# Slope-intercept correlation and false compensation in Arrhenius fits

An Arrhenius fit to growth rates returns an activation energy $E$ and a prefactor $A$ whose errors are correlated. Repeated fits to one and the same process therefore spread along a sloping line in the plane of $E$ and $\ln A$, although the true $E$ and $A$ never change. This appendix derives the correlation, the slope of the line and the scatter about it.

## 1. Premises and conventions

The growth rate $R$ is measured at $n\ge 2$ temperatures $T_i$, at least two of which differ. Write $x_i=1/T_i$ and let $R_g$ be the molar gas constant. The symbols $\ln R$ and $\ln A$ stand for the logarithms of $R$ and $A$ divided by one fixed unit of growth rate. Another choice of unit adds the same constant to both and leaves all variances and covariances unchanged.

The premises are:

1. The true rates obey the Arrhenius law with constants $E$ and $A$. With $\alpha=\ln A$ and $\beta=E/R_g$, the readings are
$$y_i=\ln R_i=\alpha-\beta x_i+\varepsilon_i. \tag{1}$$
2. The errors $\varepsilon_i$ are independent, with mean zero and the same variance $\sigma^2>0$.
3. The temperatures are known without error and are the same in each repetition.
4. The fit is an unweighted least-squares fit of $y$ against $x$.

Section 6 adds the premise of normally distributed errors.

An overbar denotes the mean over the $n$ readings, so that $\bar x=n^{-1}\sum_i x_i$ and $\overline{x^2}=n^{-1}\sum_i x_i^2$. Angle brackets denote the expectation over repetitions of the whole experiment. A hat marks a fitted quantity. The sum of squared deviations is
$$S=\sum_i (x_i-\bar x)^2=n\left(\overline{x^2}-\bar x^2\right), \tag{2}$$
which is positive because at least two temperatures differ.

## 2. The least-squares estimates

The fit minimises
$$Q(a,b)=\sum_i (y_i-a+b x_i)^2 .$$
Setting the derivative with respect to $a$ to zero gives $\sum_i(y_i-a+bx_i)=0$, hence
$$\hat a=\bar y+\hat b\,\bar x. \tag{3}$$
Setting the derivative with respect to $b$ to zero gives $\sum_i x_i(y_i-a+bx_i)=0$. With (3) inserted, this becomes
$$\sum_i x_i(y_i-\bar y)+\hat b\sum_i x_i(x_i-\bar x)=0 .$$
The first sum equals $\sum_i x_iy_i-n\bar x\bar y=\sum_i(x_i-\bar x)y_i$. The second equals $n\overline{x^2}-n\bar x^2=S$. Therefore
$$\hat b=-\frac{1}{S}\sum_i (x_i-\bar x)\,y_i . \tag{4}$$
The matrix of second derivatives of $Q$ has the positive diagonal elements $2n$ and $2n\overline{x^2}$ and the determinant $4n^2(\overline{x^2}-\bar x^2)=4nS>0$. The stationary point is thus the unique minimum. The fitted Arrhenius parameters are $\ln\hat A=\hat a$ and $\hat E=R_g\hat b$.

## 3. How reading errors enter the parameters

Insert (1) into (4). The constant $\alpha$ drops out because $\sum_i(x_i-\bar x)=0$, and the term in $\beta$ gives $\beta S/S=\beta$. What remains is
$$\delta b\equiv\hat b-\beta=-\frac{1}{S}\sum_i(x_i-\bar x)\,\varepsilon_i . \tag{5}$$
The mean of (1) is $\bar y=\alpha-\beta\bar x+\bar\varepsilon$. Inserting it into (3) gives
$$\delta a\equiv\hat a-\alpha=\bar\varepsilon+\bar x\,\delta b . \tag{6}$$

Equation (6) contains the origin of the correlation. The fitted line passes through the centroid $(\bar x,\bar y)$. The intercept lies at $x=0$, a distance $\bar x$ from the centroid, so an error in slope is carried to the intercept with the lever arm $\bar x$.

## 4. Covariance and correlation

Equations (5) and (6) are linear in errors of mean zero, so $\langle\delta a\rangle=\langle\delta b\rangle=0$. Independence and equal variance mean $\langle\varepsilon_i\varepsilon_j\rangle=\sigma^2\delta_{ij}$, where $\delta_{ij}$ is the Kronecker delta. From (5),
$$\langle\delta b^2\rangle=\frac{\sigma^2}{S^2}\sum_i(x_i-\bar x)^2=\frac{\sigma^2}{S}. \tag{7}$$
The centroid error and the slope error are uncorrelated:
$$\langle\bar\varepsilon\,\delta b\rangle=-\frac{\sigma^2}{nS}\sum_i(x_i-\bar x)=0 . \tag{8}$$
Multiplying (6) by $\delta b$ and using (7) and (8) gives
$$\langle\delta a\,\delta b\rangle=\frac{\bar x\,\sigma^2}{S}. \tag{9}$$
Squaring (6) and using $\langle\bar\varepsilon^2\rangle=\sigma^2/n$ gives
$$\langle\delta a^2\rangle=\frac{\sigma^2}{n}+\frac{\bar x^2\sigma^2}{S}
=\frac{\sigma^2(S+n\bar x^2)}{nS}=\frac{\sigma^2\,\overline{x^2}}{S}, \tag{10}$$
where the last step uses (2).

The correlation coefficient is the covariance divided by the two standard deviations. Since $\delta E=R_g\,\delta b$ with $R_g>0$, passing from $b$ to $E$ leaves it unchanged:
$$\boxed{\;\rho(\ln\hat A,\hat E)=\frac{\bar x}{\sqrt{\overline{x^2}}}\;} \tag{11}$$

The sign is positive: a fit that overestimates $E$ tends to overestimate $\ln A$. The error level $\sigma$ has cancelled. Smaller reading errors shrink both parameter errors in proportion and leave their correlation as it was.

With the relative spread of inverse temperature,
$$w=\frac{\sqrt{\overline{x^2}-\bar x^2}}{\bar x},\qquad \rho=\frac{1}{\sqrt{1+w^2}} . \tag{12}$$
The correlation approaches 1 as the spread $w$ tends to zero.

### A lower bound set by the temperature window

Let all temperatures lie between $T_1$ and $T_2>T_1$, and put $p=1/T_2$ and $q=1/T_1$. Each reading satisfies $(x_i-p)(q-x_i)\ge 0$. Averaging over the readings gives
$$\overline{x^2}\le (p+q)\,\bar x-pq .$$
Divide by $\bar x^2$ and set $z=1/\bar x$:
$$\frac{1}{\rho^2}\le (p+q)z-pq\,z^2 .$$
The right-hand side is a downward parabola in $z$ with its maximum at $z=(p+q)/(2pq)$, where it equals $(p+q)^2/(4pq)$. Hence
$$\rho\ \ge\ \frac{2\sqrt{pq}}{p+q}=\frac{2\sqrt{T_1T_2}}{T_1+T_2}. \tag{13}$$
Neither the number of readings nor their placement inside the window can bring the correlation below this value.

## 5. The line about which repeated fits scatter

Take $E$ as the independent variable. The line sought is the one that minimises the expected squared vertical deviation of $\ln\hat A$. Write it in terms of deviations from the true parameters as $\delta a=c+m\,\delta E$. By (6), $\delta a=\bar\varepsilon+(\bar x/R_g)\,\delta E$, so
$$\left\langle(\delta a-c-m\,\delta E)^2\right\rangle
=\frac{\sigma^2}{n}+c^2+\left(\frac{\bar x}{R_g}-m\right)^2\langle\delta E^2\rangle . \tag{14}$$
The cross terms vanish because $\bar\varepsilon$ and $\delta E$ have mean zero and are uncorrelated by (8). The minimum lies at $c=0$ and
$$\boxed{\;m=\frac{d\ln A}{dE}=\frac{\bar x}{R_g}\;} \tag{15}$$
The line passes through the true parameters. The standard deviation of $\ln\hat A$ about it is $\sigma/\sqrt n$.

The choice of independent variable matters. If $\ln A$ takes that role, the best line has $dE/d\ln A=\langle\delta a\,\delta E\rangle/\langle\delta a^2\rangle=R_g\bar x/\overline{x^2}$. Drawn in the same axes, with $E$ horizontal, its slope is
$$\frac{\overline{x^2}}{R_g\,\bar x}=\frac{1}{\rho^2}\,\frac{\bar x}{R_g}, \tag{16}$$
which is steeper than (15) by the factor $1/\rho^2=1+w^2$.

### The apparent isokinetic temperature

Consider parameter pairs $(E',\ln A')$ lying on the line (15), so that $\ln A'=\ln A+(\bar x/R_g)(E'-E)$. Their Arrhenius lines are
$$\ln R=\ln A'-\frac{E'}{R_g}x=\ln A-\frac{E}{R_g}\bar x-\frac{E'}{R_g}(x-\bar x).$$
At $x=\bar x$ the dependence on $E'$ disappears. All these lines cross at the temperature
$$T_c=\frac{1}{\bar x}, \tag{17}$$
the harmonic mean of the measuring temperatures. It lies inside the measured range because $\bar x$ lies between the smallest and the largest $x_i$.

A linear relation between $\ln A$ and $E$ is called compensation, and the common crossing temperature is called isokinetic. Here both arise from reading errors alone. The compensation is false: $T_c$ is fixed by the choice of temperatures and carries no information on the surface reaction.

## 6. The slope found from a finite number of fits

Let the experiment be repeated independently $K>3$ times, and let the errors now be normally distributed. A least-squares line through the $K$ points $(\hat E_k,\ln\hat A_k)$ has the slope
$$\hat m=\frac{\sum_k(\hat E_k-E_{\rm av})\ln\hat A_k}{\sum_k(\hat E_k-E_{\rm av})^2},$$
where $E_{\rm av}$ is the mean of the $K$ values $\hat E_k$. By (6), each $\ln\hat A_k$ is a constant plus $\bar\varepsilon_k+(\bar x/R_g)\hat E_k$. The constant drops out because $\sum_k(\hat E_k-E_{\rm av})=0$, so
$$\hat m-\frac{\bar x}{R_g}=\frac{\sum_k(\hat E_k-E_{\rm av})\,\bar\varepsilon_k}{\sum_k(\hat E_k-E_{\rm av})^2}. \tag{18}$$
Jointly normal variables that are uncorrelated are independent. By (8), $\bar\varepsilon_k$ is therefore independent of $\hat E_k$. For given values $\hat E_k$ the right-hand side of (18) has mean zero and variance $(\sigma^2/n)/\sum_k(\hat E_k-E_{\rm av})^2$.

The sum in this denominator equals $\langle\delta E^2\rangle\,\chi^2$, where $\chi^2$ follows the chi-squared distribution with $\nu=K-1$ degrees of freedom. The mean of its inverse is
$$\left\langle\frac{1}{\chi^2}\right\rangle=\int_0^\infty\frac{z^{\nu/2-2}e^{-z/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\,dz
=\frac{\Gamma(\nu/2-1)}{2\,\Gamma(\nu/2)}=\frac{1}{\nu-2}=\frac{1}{K-3}.$$
With $\langle\delta E^2\rangle=R_g^2\sigma^2/S$ from (7),
$$\mathrm{Var}(\hat m)=\frac{\sigma^2}{n}\,\frac{S}{R_g^2\sigma^2}\,\frac{1}{K-3}=\frac{\overline{x^2}-\bar x^2}{R_g^2\,(K-3)} .$$
Relative to the expected slope, the standard deviation is
$$\frac{\sqrt{\mathrm{Var}(\hat m)}}{\bar x/R_g}=\frac{w}{\sqrt{K-3}} . \tag{19}$$
The error level has cancelled again. A small $w$ gives a sharply defined compensation slope even though nothing in the process has varied.

## 7. Separating false from true compensation

Now let a series of processes differ in their true parameters. Let the true $E$ have variance $V_t>0$ over the series, and let $m_tV_t$ be the covariance of the true $\ln A$ with the true $E$. The true slope is then $m_t$. All processes are measured at the same temperatures with the same $\sigma$, and the errors are independent of the true parameters. Let $V_e=R_g^2\sigma^2/S$ be the error variance of $\hat E$.

Independence makes variances and covariances add. The error covariance of $\ln\hat A$ and $\hat E$ is $(\bar x/R_g)V_e$ by (9). The expected variance and covariance of the fitted values are thus
$$V_{\rm fit}=V_t+V_e,\qquad C_{\rm fit}=m_tV_t+\frac{\bar x}{R_g}V_e,$$
and their ratio is the slope in the plot of fitted parameters:
$$m_{\rm fit}=\frac{m_tV_t+(\bar x/R_g)V_e}{V_t+V_e}. \tag{20}$$
It is a weighted mean of the true slope and the false one. Even for $m_t=0$ it is positive. Solving the two expressions for $m_t$ gives
$$m_t=\frac{C_{\rm fit}-(\bar x/R_g)V_e}{V_{\rm fit}-V_e}, \tag{21}$$
which removes the contribution of the errors when $V_e$ is known.

## 8. Predicted rates and the centred form

The fitted rate at an inverse temperature $x$ is $\ln\hat R(x)=\hat a-\hat b x$. By (6) its error is $\bar\varepsilon-(x-\bar x)\,\delta b$. With (7) and (8),
$$\mathrm{Var}\,\ln\hat R(x)=\sigma^2\left[\frac1n+\frac{(x-\bar x)^2}{S}\right]. \tag{22}$$
If $\ln\hat A$ and $\hat E$ were treated as uncorrelated, the result would be $\langle\delta a^2\rangle+x^2\langle\delta b^2\rangle$. This exceeds (22) by $2x\bar x\sigma^2/S$, the omitted covariance term. Standard errors of $E$ and $\ln A$ therefore determine the error of a predicted rate when their covariance is stated with them.

The correlation disappears if the Arrhenius law is written about the centroid:
$$\ln R=\ln R_c-\frac{E}{R_g}\left(\frac1T-\frac1{T_c}\right). \tag{23}$$
The fitted value of $\ln R_c$ is $\bar y$, whose error $\bar\varepsilon$ is uncorrelated with $\delta E$ by (8). The pair $(\ln R_c,E)$ describes the same fitted line as $(\ln A,E)$.

## 9. Numerical illustration: tungsten deposition

Take a model tungsten CVD experiment with seven growth-rate readings from 300 to 450 °C in steps of 25 °C. Adding 273.15 to the Celsius reading gives $T$ in kelvin. The standard deviation of each $\ln R$ is assumed to be $\sigma=$ 0.05. No value of $E$ or $A$ is needed, since none enters the formulas used.

In order of rising temperature, the values of $1/T$ in inverse kilokelvin are 1.7447, 1.6718, 1.6048, 1.5429, 1.4856, 1.4324 and 1.3828. Their mean is 1.5521 and their mean square, in inverse kilokelvin squared, is 2.4236. The formulas above then give:

| Quantity | Formula | Value |
|---|---|---|
| Correlation of $\ln\hat A$ and $\hat E$ | (11) | 0.99700 |
| Lower bound for this window | (13) | 0.99328 |
| Relative spread $w$ | (12) | 0.0777 |
| Slope $d\ln A/dE$ | (15) | 0.1867 mol/kJ |
| Crossing temperature $T_c$ | (17) | 644.3 K |
| Standard deviation of $\hat E$ | (7) | 1.30 kJ/mol |
| Standard deviation of $\ln\hat A$ | (10) | 0.244 |
| Scatter of $\ln\hat A$ about the line | (14) | 0.0189 |

The crossing temperature corresponds to 371.1 °C, inside the measured range.

A single disturbed reading shows the mechanism. Let the reading at 300 °C be too high by one $\sigma$ and the other six be free of error. By (5), the fitted $E$ changes by −0.787 kJ/mol. By (6), $\ln\hat A$ changes by −0.140. Both fall together. The point departs from the line (15) by $\sigma/7$, which is 0.00714.

For 10 independent repetitions with normal errors, (19) gives a relative standard deviation of 2.94 % for the compensation slope. The repetitions would thus display a well-defined slope and an isokinetic temperature although $E$ and $A$ are the same in all of them.

At $T_c$ the fitted $\ln R$ has a standard deviation of 0.0189. Treating the errors of $\ln\hat A$ and $\hat E$ as uncorrelated would give 0.345, larger by a factor of 18.2. These figures are those of the model, with its assumed $\sigma$; the correlation, the slope and $T_c$ follow from the seven temperatures alone.

The plot below shows the standard deviation of the fitted $\ln R$ against inverse temperature, from (22) and with the covariance omitted, for the same seven measuring temperatures and $\sigma=$ 0.05. The two curves start together at $1/T=0$, where the fitted value is $\ln\hat A$. With the covariance the error falls to a minimum at $1/T_c$, whereas without it the error keeps rising.

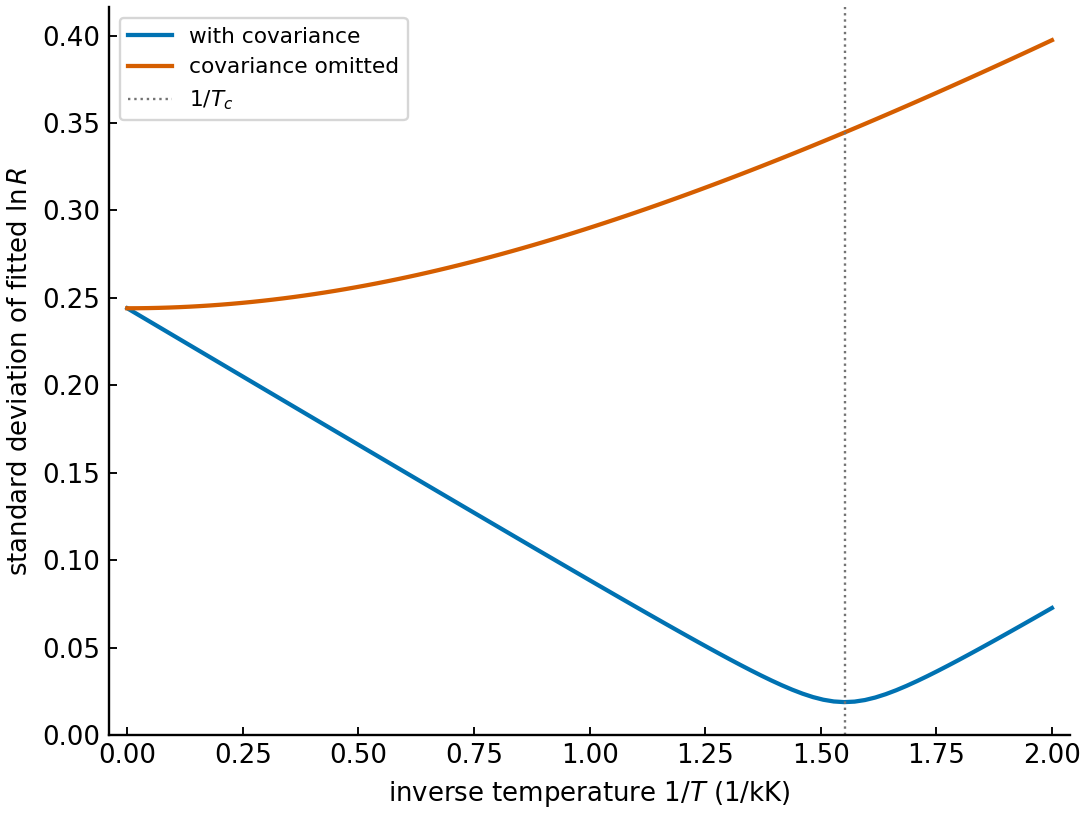

